# Nyquist dephasing of trajectories that wind around a ring

A chain of identical metal rings, each of perimeter $L$, is threaded by a magnetic flux $\Phi$ per ring. The aim is to find how thermal voltage noise damps the flux harmonics of weak localisation. Each "stop and predict" asks for the next step before it is written out.

## 1. Premises and conventions

1. The ring is a thin wire of cross-section $S$, conductivity $\sigma$ and diffusion constant $D$, all independent of temperature $T$. Motion along it is one-dimensional diffusion.
2. The links between rings are taken in the limit of vanishing transmission. Winding paths then stay on one ring, and no noise current leaves it.
3. The noise is classical, Gaussian and white in time. The electric field derives from a single-valued potential $V(x,t)$, and charge neutrality holds at each instant.
4. Thermal noise is the sole source of dephasing. Spin-orbit and magnetic scattering are absent, and the flux acts through its phase alone.

The charge of the electron is $-e$ with $e>0$. The weak-localisation correction to the conductivity is

$$\Delta\sigma=-\frac{2e^2D}{\pi\hbar S}\sum_{n=-\infty}^{\infty} g_n\,e^{4\pi i n e\Phi/h},\qquad g_n=\int_0^\infty P_n(t)\,dt .$$

Here $P_n(t)$ is the density of return after time $t$ with $n$ windings, each path being weighted by the noise average of its interference factor. The path and its reverse acquire opposite flux phases, so their difference is $2ne\Phi/\hbar$. The $n$-th term therefore has the period $h/(2en)$ in $\Phi$: it is the $n$-th harmonic of the $h/2e$ oscillation.

## 2. Voltage noise on a closed ring

The current in the wire is the ohmic response plus a thermal source:

$$I=-\sigma S\,\partial_xV+\xi(x,t),\qquad \langle\xi(x,t)\xi(x',t')\rangle=2k_BT\sigma S\,\delta(x-x')\delta(t-t').$$

Neutrality makes $I$ independent of $x$.

**Stop and predict.** On an open wire the variance of $V(x)-V(0)$ grows linearly with $x$. What must it do on a ring as $x\to L$?

It must return to zero, because $x=L$ is the starting point again. Integrating the current equation around the ring gives $IL=\oint\xi\,dx$, since $V$ is single-valued. Integrating from $0$ to $x$ then gives

$$V(x)-V(0)=\frac{1}{\sigma S}\left[\int_0^x\xi\,ds-\frac{x}{L}\int_0^L\xi\,ds\right].$$

The source on $0<s<x$ enters with weight $1-x/L$, and the source on $x<s<L$ with weight $-x/L$. The squared weights integrate to

$$x\left(1-\frac xL\right)^2+(L-x)\frac{x^2}{L^2}=x\left(1-\frac xL\right)\equiv w(x).$$

Hence

$$\langle[V(x,t)-V(0,t)][V(x,t')-V(0,t')]\rangle=\frac{2k_BT}{\sigma S}\,w(x)\,\delta(t-t').$$

The origin is arbitrary, so the same law holds for any two points at separation $x$. For paths that wind, $w$ is continued periodically: $w(x+L)=w(x)$.

## 3. From noise to a dephasing weight

A path $x(\tau)$, with $0\le\tau\le t$, interferes with its time reverse, which passes the point $x(\tau)$ at time $t-\tau$. Up to an overall sign, their phase difference is

$$\varphi=\frac e\hbar\int_0^t\left[V(x(\tau),\tau)-V(x(\tau),t-\tau)\right]d\tau
=\frac e\hbar\int_0^t\left[V(x(\tau),\tau)-V(x(t-\tau),\tau)\right]d\tau .$$

The second form follows from replacing $\tau$ by $t-\tau$ in the second term. It contains potential differences at equal times, whose correlator is known from Section 2.

For a Gaussian phase of zero mean, $\langle e^{i\varphi}\rangle=e^{-\langle\varphi^2\rangle/2}$. With the definition

$$L_N=\left(\frac{\hbar^2\sigma SD}{e^2k_BT}\right)^{1/3}$$

the average becomes

$$\langle e^{i\varphi}\rangle=\exp\left[-\frac{D}{L_N^3}\int_0^t w\big(x(t-\tau)-x(\tau)\big)\,d\tau\right].$$

## 4. Folding the path in half

The weight couples two times of one path.

**Stop and predict.** Which change of description turns it into an ordinary potential, local in time?

Follow the path from both ends. For $0\le\tau\le t/2$ let $x_1=x(\tau)$ and $x_2=x(t-\tau)$. On the unwrapped line they start at $x_0$ and $x_0+nL$, and they meet at $\tau=t/2$. The diffusion kernel is symmetric in its end points, so both are independent walkers with diffusion constant $D$.

Introduce $\rho=x_2-x_1$ and $R=(x_1+x_2)/2$, a change of variables with unit Jacobian. Then

$$D(\partial_1^2+\partial_2^2)=2D\,\partial_\rho^2+\frac D2\,\partial_R^2 .$$

The integral over $0<\tau<t$ visits each pair twice, so the half-interval carries the rate $2(D/L_N^3)\,w(\rho)$. The centre $R$ diffuses freely, and integrating over the meeting point gives it the factor 1. What remains is the relative motion from $\rho=nL$ to $\rho=0$, generated by

$$2\left[D\,\partial_\rho^2-\frac{D}{L_N^3}w(\rho)\right]\quad\text{for a time } t/2 .$$

In the new time $s=2\tau$ the factor 2 disappears and the duration becomes $t$. The relative coordinate is thus one walker with diffusion constant $D$ in the potential $(D/L_N^3)\,x(1-x/L)$.

Integrating over $t$, and using the symmetry of the kernel between its end points, gives $g_n=g(nL)$ with

$$-D\,g''(x)+\frac{D}{L_N^3}\,w(x)\,g(x)=\delta(x),\qquad g\to0\ \text{for}\ |x|\to\infty .$$

## 5. Harmonics form a geometric sequence

Let $q(x)=w(x)/L_N^3$. Let $C$ and $Y$ solve $y''=qy$ with $C(0)=1$, $C'(0)=0$, $Y(0)=0$, $Y'(0)=1$.

For $n\ge1$ the function $g$ and its slope are continuous at $nL$. The potential is periodic and even about that point, so

$$g(nL\pm x)=g_n\,C(x)\pm g'(nL)\,Y(x),\qquad 0\le x\le L .$$

Adding the two signs at $x=L$ removes the slope:

$$g_{n+1}+g_{n-1}=2C(L)\,g_n .$$

**Stop and predict.** What form must the decaying solution take?

Since $q\ge0$ and is not identically zero, $C(L)>1$, and

$$g_n=g_0\,e^{-|n|\kappa},\qquad \cosh\kappa=C(L),\quad\kappa>0 .$$

The delta function and the evenness of $g$ fix $g'(0^+)=-1/(2D)$. Therefore $g_1=C(L)g_0-Y(L)/(2D)$. Inserting $g_1=g_0e^{-\kappa}$ gives

$$g_0=\frac{Y(L)}{2D\sinh\kappa}.$$

No assumption on $L/L_N$ has entered this section.

## 6. The large ring, $L\gg L_N$

**Stop and predict.** To wind once, the relative coordinate must cross a full period of the potential. Which integral should set the leading exponent?

It is the semiclassical (WKB) action of one period:

$$A=\int_0^L\sqrt{q(x)}\,dx=\left(\frac{L}{L_N}\right)^{3/2}\int_0^1\sqrt{u(1-u)}\,du=\frac\pi8\left(\frac{L}{L_N}\right)^{3/2}.$$

The integral over $u$ is the area of a half-disc of radius $1/2$, which is $\pi/8$.

The potential vanishes at both ends of the period, where WKB does not apply, so the ends need a separate solution. Let $z=x/L_N$. Near $x=0$ the equation becomes $d^2y/dz^2=zy$, solved by Airy functions. Their Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$ and the initial conditions give

$$C\simeq\pi\left[\mathrm{Bi}'(0)\,\mathrm{Ai}(z)-\mathrm{Ai}'(0)\,\mathrm{Bi}(z)\right].$$

For $z\gg1$ the growing part is $-\sqrt\pi\,\mathrm{Ai}'(0)\,z^{-1/4}e^{2z^{3/2}/3}$. The WKB solution that joins it is

$$C\simeq-\sqrt\pi\,\mathrm{Ai}'(0)\,(L_N^2q)^{-1/4}\exp\int_0^x\sqrt{q}\,dx' .$$

The two forms overlap where $L_N\ll x\ll L^{2/5}L_N^{3/5}$. There the deviation of the action from its linear-potential value, $x^{5/2}/(5L\,L_N^{3/2})$ to leading order, is small.

Near the far end let $z'=(L-x)/L_N$. The WKB form becomes

$$-\sqrt\pi\,\mathrm{Ai}'(0)\,z'^{-1/4}\,e^{A-2z'^{3/2}/3}.$$

Since $\mathrm{Ai}(z')\simeq z'^{-1/4}e^{-2z'^{3/2}/3}/(2\sqrt\pi)$, this is the tail of $-2\pi\,\mathrm{Ai}'(0)\,e^A\,\mathrm{Ai}(z')$. An added term $b\,\mathrm{Bi}(z')$ would reach the order $b\,e^{A/2}$ at mid-period, where $C$ itself is of order $e^{A/2}$. Thus $b$ cannot grow like $e^A$, and the term drops out at leading order.

At $x=L$, with $\mathrm{Ai}(0)\,\mathrm{Ai}'(0)=-1/(2\pi\sqrt3)$,

$$C(L)\simeq-2\pi\,\mathrm{Ai}(0)\,\mathrm{Ai}'(0)\,e^A=\frac{e^A}{\sqrt3}.$$

For large $\kappa$, $\cosh\kappa\simeq e^\kappa/2$, and so

$$\boxed{\;\kappa\simeq\frac\pi8\left(\frac L{L_N}\right)^{3/2}+\ln\frac{2}{\sqrt3},\qquad
\frac{g_n}{g_0}\simeq\left(\frac{\sqrt3}{2}\right)^{n}\exp\left[-n\,\frac\pi8\left(\frac L{L_N}\right)^{3/2}\right]\;}$$

for fixed $n\ge1$ and $L\gg L_N$. The exponential carries the leading dependence, and the factor $(\sqrt3/2)^n$ comes from the ends of the periods.

## 7. Two lengths in one ring

Write the exponential as $e^{-nL/L_{\rm eff}}$. Then

$$L_{\rm eff}=\frac8\pi\,\frac{L_N^{3/2}}{L^{1/2}}\ \propto\ T^{-1/2}L^{-1/2}.$$

**Stop and predict.** Do paths that return without winding follow the same temperature law?

They do not. The matching used for $C$, applied to $Y\simeq\pi L_N[\mathrm{Ai}(0)\mathrm{Bi}(z)-\mathrm{Bi}(0)\mathrm{Ai}(z)]$, gives $Y(L)\simeq2\pi L_N\,\mathrm{Ai}(0)^2e^A$. Since $\sinh\kappa\simeq C(L)$ for large $\kappa$,

$$g_0\simeq\frac{L_N}{2D}\,\frac{\mathrm{Ai}(0)}{|\mathrm{Ai}'(0)|}\ \propto\ T^{-1/3}.$$

The perimeter has dropped out. The zeroth harmonic is governed by the linear rise of the potential near $\rho=0$. A winding path must carry $\rho$ across the whole arch of $w$, whose height $L/4$ grows with the ring. This is why the dephasing length of the harmonics depends on geometry.

## 8. A closed form to check the matching

With $v=x/L-1/2$ and $a=(L/L_N)^{3/2}$, the equation in one period is $d^2y/dv^2=a^2(1/4-v^2)\,y$. Let $M$ be Kummer's function ${}_1F_1$ and $\alpha=1/4-ia/16$. The even and odd solutions are

$$p(v)=e^{-iav^2/2}M(\alpha,\tfrac12,iav^2),\qquad r(v)=v\,e^{-iav^2/2}M(\alpha+\tfrac12,\tfrac32,iav^2).$$

Their Wronskian $pr'-p'r$ equals 1. Imposing the initial conditions of $C$ and $Y$ at $v=-1/2$ and evaluating at $v=1/2$ gives

$$C(L)=1+2p'(\tfrac12)\,r(\tfrac12),\qquad Y(L)=2L\,p(\tfrac12)\,r(\tfrac12).$$

For a test ratio $L/L_N$ = 40, the closed form gives $C(L)e^{-A}$ = 0.5735, beside the limiting value $1/\sqrt3$ = 0.5774.

How small may the ring become before the large-ring formula for $\kappa$ fails? The plot compares that formula with the closed form, $\cosh\kappa=C(L)$, as a function of $L/L_N$, the only parameter on which $\kappa$ depends. The curves merge for $L\gg L_N$ and separate visibly once $L$ is comparable to $L_N$; for still smaller rings the closed form keeps falling, while the large-ring formula levels off towards $\ln(2/\sqrt3)$ = 0.144 and overestimates the damping.

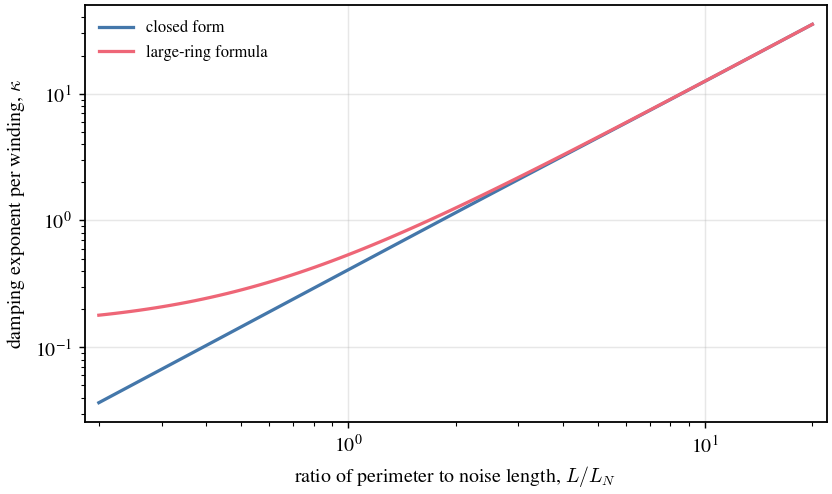

## 9. Illustration: a chain of silver rings

Each ring has perimeter 4000 nm and is held at 4 K. The wire is a model with assumed width 30 nm, assumed thickness 20 nm, assumed resistivity $1/\sigma$ = 8 × 10⁻⁸ Ω m and assumed diffusion constant 50 cm²/s. The results below belong to this model.

The definition of $L_N$ gives 665 nm, so $L/L_N$ = 6.01. The action of one winding is $A$ = 5.79, and the effective length is $L_{\rm eff}$ = 691 nm.

**Stop and predict.** By what factor does $A$ change if $T$ is raised fourfold in this model?

Since $A\propto L_N^{-3/2}\propto T^{1/2}$, it doubles, to 11.6.

At the original temperature the boxed formula gives $\kappa$ = 5.94, and the closed form gives 5.89; the two agree within 2 per cent. With the closed-form value, each further winding multiplies the harmonic by $e^{-\kappa}$ = 0.00276.